# Stability bound of the Bogoliubov–Dirac–Fock energy

The Bogoliubov–Dirac–Fock (BDF) energy is a mean-field energy of electrons and positrons with instantaneous Coulomb interaction, measured from the free Dirac sea. This page shows that for couplings $0<\alpha\le 4/\pi$ it is bounded below by minus the Coulomb self-energy of the external charge. It also shows that, without an external charge, the free sea is the unique minimiser.

## Premises and conventions

**Units.** We set $\hbar=c=m=1$, with $m$ the electron mass. Energies are then in units of $mc^2$, and two elementary charges at distance $r$ repel with energy $\alpha/r$. Fourier transforms are unitary, $\hat f(\mathbf p)=(2\pi)^{-3/2}\int f(\mathbf x)\,e^{-i\mathbf p\cdot\mathbf x}\,d^3x$, and $p=|\mathbf p|$.

**One-particle space.** We work with square-integrable four-spinors whose Fourier transforms vanish for $p>\Lambda$. The cutoff $\Lambda$ is finite and otherwise arbitrary.

**Free Dirac operator.** Let $D^0=\boldsymbol\alpha\cdot\mathbf p+\beta$, where the bold $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices. They anticommute with one another and square to one, so $(D^0)^2=1+p^2$ and $|D^0|=\sqrt{1+p^2}$. The projectors on positive and negative energies are

$$P_\pm=\frac12\left(1\pm\frac{D^0}{|D^0|}\right),\qquad D^0P_\pm=\pm|D^0|P_\pm . \tag{1}$$

Both commute with $D^0$. The free vacuum is the filled sea $P^0=P_-$.

**States.** A state is a self-adjoint one-particle density matrix $P$ that obeys the Pauli condition $0\le P\le1$. Its deviation from the free vacuum is $Q=P-P^0$, with blocks $Q_{\sigma\tau}=P_\sigma QP_\tau$ for $\sigma,\tau=\pm$. We require $\operatorname{tr}Q^2<\infty$, and we require $Q_{++}$ and $Q_{--}$ to be trace class.

The cutoff makes the $4\times4$ kernel $Q(\mathbf x,\mathbf y)$ continuous. The excess electron density $\rho_Q(\mathbf x)=\sum_aQ_{aa}(\mathbf x,\mathbf x)$ is therefore defined, and it is real because $Q$ is self-adjoint.

**Charges.** The external charge density $\nu$ is real, counted in elementary charges, and positive for a nucleus. The Coulomb form of two real densities is

$$D(f,g)=\iint\frac{f(\mathbf x)\,g(\mathbf y)}{|\mathbf x-\mathbf y|}\,d^3x\,d^3y=4\pi\int\frac{\overline{\hat f(\mathbf k)}\,\hat g(\mathbf k)}{k^2}\,d^3k . \tag{2}$$

We take the last expression as the definition; it shows that $D(f,f)\ge0$. We require $D(\nu,\nu)$ and $D(\rho_Q,\rho_Q)$ to be finite. This excludes a point nucleus, for which $\hat\nu$ is constant and the integral diverges. A $Q$ that meets all these requirements is called admissible.

**Energy.** The model is defined by

$$\mathcal E^\nu(Q)=T(Q)-\alpha D(\rho_Q,\nu)+\frac\alpha2D(\rho_Q,\rho_Q)-\frac\alpha2X(Q). \tag{3}$$

The kinetic term, which includes the rest energy, is the trace relative to $P^0$:

$$T(Q)=\operatorname{tr}_{P^0}(D^0Q)=\operatorname{tr}(P_+D^0QP_+)+\operatorname{tr}(P_-D^0QP_-).$$

The exchange integral is

$$X(Q)=\iint\frac{|Q(\mathbf x,\mathbf y)|^2}{|\mathbf x-\mathbf y|}\,d^3x\,d^3y,\qquad |Q(\mathbf x,\mathbf y)|^2=\sum_{a,b}|Q_{ab}(\mathbf x,\mathbf y)|^2 .$$

Every term of (3) vanishes at $Q=0$, so the free vacuum has energy zero.

## Step 1: The Pauli condition as an inequality for Q

The spectrum of $P$ lies in $[0,1]$, where $\lambda-\lambda^2\ge0$. Hence $P-P^2\ge0$. Inserting $P=P_-+Q$ and using $P_-^2=P_-$ gives

$$P-P^2=Q-P_-Q-QP_--Q^2 .$$

Now $Q$ is the sum of its four blocks, while $P_-Q=Q_{-+}+Q_{--}$ and $QP_-=Q_{+-}+Q_{--}$. The off-diagonal blocks cancel, and $Q_{--}$ is left with a minus sign:

$$Q_{++}-Q_{--}=Q^2+(P-P^2)\ \ge\ Q^2 . \tag{4}$$

## Step 2: The kinetic term is positive

By (1), $D^0$ acts as $+|D^0|$ on the upper block and as $-|D^0|$ on the lower one. Thus

$$T(Q)=\operatorname{tr}\big[|D^0|\,(Q_{++}-Q_{--})\big].$$

The cutoff makes $|D^0|$ bounded, so this trace is finite and we may permute its factors cyclically. Substituting (4),

$$T(Q)=\operatorname{tr}(|D^0|Q^2)+\operatorname{tr}\big[|D^0|^{1/2}(P-P^2)|D^0|^{1/2}\big].$$

The last term is the trace of a non-negative operator. Therefore

$$T(Q)\ge\operatorname{tr}(|D^0|Q^2)\ge0, \tag{5}$$

and the first inequality is an equality precisely when $P$ is a projector.

## Step 3: Kato's inequality

For a square-integrable scalar function $f$ with momenta below the cutoff, we show that

$$\int\frac{|f(\mathbf x)|^2}{|\mathbf x|}\,d^3x\le\frac\pi2\int p\,|\hat f(\mathbf p)|^2\,d^3p . \tag{6}$$

In momentum space, multiplication by $1/|\mathbf x|$ has the kernel $(2\pi)^{-3}\,4\pi/|\mathbf p-\mathbf q|^2$. The left side of (6) is therefore

$$V=\frac1{2\pi^2}\iint\frac{\overline{\hat f(\mathbf p)}\,\hat f(\mathbf q)}{|\mathbf p-\mathbf q|^2}\,d^3p\,d^3q .$$

Apply $2AB\le A^2+B^2$ with $A=(p/q)|\hat f(\mathbf p)|$ and $B=(q/p)|\hat f(\mathbf q)|$. The two resulting integrals are equal, because the kernel is symmetric in $\mathbf p$ and $\mathbf q$. This gives

$$V\le\frac1{2\pi^2}\int p^2\,|\hat f(\mathbf p)|^2\,J(p)\,d^3p,\qquad J(p)=\int\frac{d^3q}{q^2\,|\mathbf p-\mathbf q|^2}.$$

Let $\mu$ be the cosine of the angle between $\mathbf p$ and $\mathbf q$, and put $t=q/p$. Then

$$J(p)=2\pi\int_0^\infty dq\int_{-1}^1\frac{d\mu}{p^2+q^2-2pq\mu}=\frac{2\pi}{p}\int_0^\infty\frac{dt}{t}\,\ln\frac{1+t}{|1-t|}.$$

The substitution $t\to1/t$ shows that the intervals $(0,1)$ and $(1,\infty)$ contribute equally. On $(0,1)$ the logarithm has the series $2\sum_{n\ge0}t^{2n+1}/(2n+1)$. Its terms are positive, so we may integrate them one by one:

$$\int_0^1\frac{dt}{t}\,\ln\frac{1+t}{1-t}=2\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}4 .$$

Hence $J(p)=\pi^3/p$. The prefactor in the bound on $V$ becomes $\pi^3/(2\pi^2)=\pi/2$, which proves (6).

## Step 4: The exchange term

Fix $\mathbf y$ and the spinor indices $a,b$, and regard $Q_{ab}(\mathbf x,\mathbf y)$ as a function of $\mathbf x$. It is square-integrable for almost every $\mathbf y$, and its momenta lie below the cutoff. A translation multiplies a Fourier transform by a phase, so (6) also holds with the Coulomb centre at $\mathbf y$:

$$\int\frac{|Q_{ab}(\mathbf x,\mathbf y)|^2}{|\mathbf x-\mathbf y|}\,d^3x\le\frac\pi2\int\big|(|\mathbf p|^{1/2}Q)_{ab}(\mathbf x,\mathbf y)\big|^2\,d^3x .$$

Sum over $a,b$ and integrate over $\mathbf y$. The left side becomes $X(Q)$. The integral on the right becomes the squared Hilbert–Schmidt norm of $|\mathbf p|^{1/2}Q$, which is $\operatorname{tr}(Q|\mathbf p|Q)=\operatorname{tr}(|\mathbf p|Q^2)$. Multiplying by $\alpha/2$,

$$\frac\alpha2X(Q)\le\kappa\operatorname{tr}(|\mathbf p|Q^2),\qquad\kappa=\frac{\pi\alpha}4 . \tag{7}$$

Since $|\mathbf p|\le|D^0|$, equations (5) and (7) also give $(\alpha/2)X(Q)\le\kappa\,T(Q)$.

## Step 5: The direct terms

The form (2) is symmetric and bilinear on real densities, so we can complete the square:

$$\frac\alpha2D(\rho_Q,\rho_Q)-\alpha D(\rho_Q,\nu)=\frac\alpha2D(\rho_Q-\nu,\rho_Q-\nu)-\frac\alpha2D(\nu,\nu). \tag{8}$$

The first term on the right is non-negative, and the second does not depend on the state.

## Step 6: The bound

Let $\hat Q(\mathbf p,\mathbf q)$ be the kernel of $Q$ in momentum space, and define

$$N(\mathbf p)=\int|\hat Q(\mathbf p,\mathbf q)|^2\,d^3q\ \ge0 .$$

For a bounded function $g$ of momentum, $\operatorname{tr}(g\,Q^2)=\int g\,N\,d^3p$; in particular $\int N\,d^3p=\operatorname{tr}Q^2$. Inserting (5), (7) and (8) into (3) gives

$$\mathcal E^\nu(Q)+\frac\alpha2D(\nu,\nu)\ge\int\big(\sqrt{1+p^2}-\kappa p\big)N(\mathbf p)\,d^3p+\frac\alpha2D(\rho_Q-\nu,\rho_Q-\nu). \tag{9}$$

Now assume $\kappa\le1$, that is, $\alpha\le4/\pi$. The weight $\sqrt{1+p^2}-\kappa p$ is then strictly positive at every $p$. To bound it from below, put $s=\sqrt{1-\kappa^2}$ and expand both sides of

$$1+p^2-(\kappa p+s)^2=(sp-\kappa)^2 .$$

The right side is non-negative, so $\sqrt{1+p^2}-\kappa p\ge s$. Dropping the non-negative last term of (9) gives the result, valid for every admissible $Q$ and $0<\alpha\le4/\pi$:

$$\boxed{\ \mathcal E^\nu(Q)\ \ge\ \sqrt{1-\Big(\frac{\pi\alpha}4\Big)^2}\;\operatorname{tr}Q^2-\frac\alpha2D(\nu,\nu)\ \ge\ -\frac\alpha2D(\nu,\nu)\ } \tag{10}$$

The constants in (10) do not depend on $\Lambda$.

The plot below shows the weight $\sqrt{1+p^2}-\kappa p$ of (9) against $p$ for the physical coupling, $\kappa$ = 0.005731, and for $\kappa=3/5$, $1$ and $6/5$. For $\kappa<1$ its minimum is $s$, marked for $\kappa=3/5$, while at $\kappa=1$ it stays positive but tends to zero at large $p$. For $\kappa>1$ it turns negative at large $p$, so the argument no longer gives a bound for every cutoff.

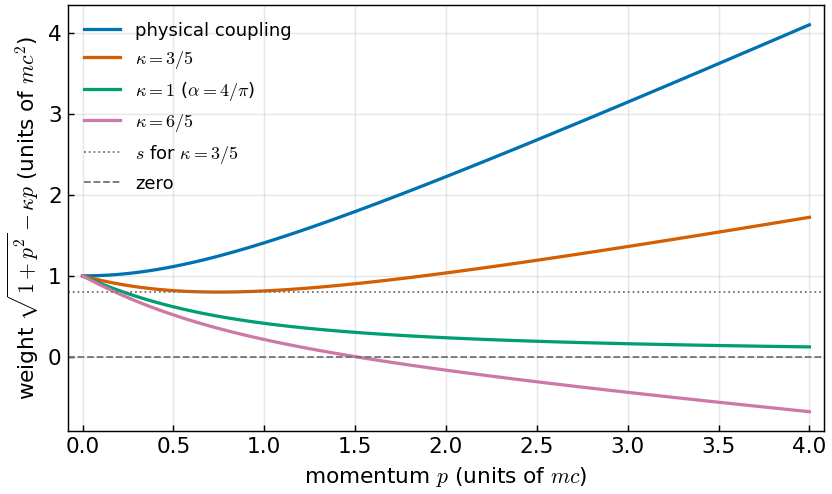

**Without an external charge**, (10) gives $\mathcal E^0(Q)\ge0=\mathcal E^0(0)$. If $\mathcal E^0(Q)=0$, the strictly positive weight in (9) forces $N=0$ almost everywhere, and hence $Q=0$. The free vacuum is thus the unique minimiser, including at the endpoint $\alpha=4/\pi$.

**With an external charge**, $Q=0$ is still admissible and has energy zero. The infimum of $\mathcal E^\nu$ therefore lies between $-(\alpha/2)D(\nu,\nu)$ and $0$.

## Rotating one orbital out of the sea

Take normalised spinors $u=P_+u$ and $v=P_-v$. Replace the occupied orbital $v$ by $w=v\cos\theta+u\sin\theta$. Since $w$ is normalised and orthogonal to the rest of the sea, the new $P$ is a projector, and

$$Q_\theta=|w\rangle\langle w|-|v\rangle\langle v|=\sin^2\theta\,\big(|u\rangle\langle u|-|v\rangle\langle v|\big)+\sin\theta\cos\theta\,\big(|u\rangle\langle v|+|v\rangle\langle u|\big).$$

This operator has finite rank. Its density is integrable and, because of the cutoff, bounded, so its Coulomb energy is finite and $Q_\theta$ is admissible. Equation (4) with $P=P^2$ gives

$$Q_\theta^2=\sin^2\theta\,\big(|u\rangle\langle u|+|v\rangle\langle v|\big),\qquad\operatorname{tr}Q_\theta^2=2\sin^2\theta . \tag{11}$$

For small $\theta$, the kinetic term and the two terms of (3) that are quadratic in $Q$ are of order $\theta^2$. The density is $2\theta\operatorname{Re}(v^\dagger u)+O(\theta^2)$, so

$$\mathcal E^\nu(Q_\theta)=-2\alpha\theta\,D\big(\operatorname{Re}(v^\dagger u),\nu\big)+O(\theta^2).$$

If the linear coefficient is nonzero for some $u$ and $v$, a small $\theta$ of suitable sign makes the energy negative. In such an external charge the free vacuum is not a minimiser, while the bound (10) still holds.

## Numerical illustration: physical coupling, no external field

Take $\nu=0$ and the physical coupling, $1/\alpha$ = 137.036, and restore the energy unit $mc^2$ = 511.0 keV. Then $\kappa$ = 0.005731, so the coupling lies below $4/\pi$ by a factor of 174, and the free vacuum is the unique minimiser. By Step 4, the magnitude of the exchange energy of any admissible state is at most 0.573 % of its kinetic term.

For the rotated states, (10) and (11) give

$$\mathcal E^0(Q_\theta)\ge2s\,mc^2\sin^2\theta ,$$

with $1-s$ = 1.64 × 10⁻⁵. At $\theta=\pi/2$ the state contains one electron in $u$ and one hole in $v$, that is, an electron–positron pair with rest energy $2mc^2$ = 1022.0 keV. Its binding energy in the model, $E_{\mathrm b}=2mc^2-\mathcal E^0(Q_{\pi/2})$, obeys

$$E_{\mathrm b}\le2(1-s)\,mc^2 .$$

For every choice of the two orbitals and of the cutoff, the BDF energy of the pair therefore lies at most 16.8 eV below its rest energy.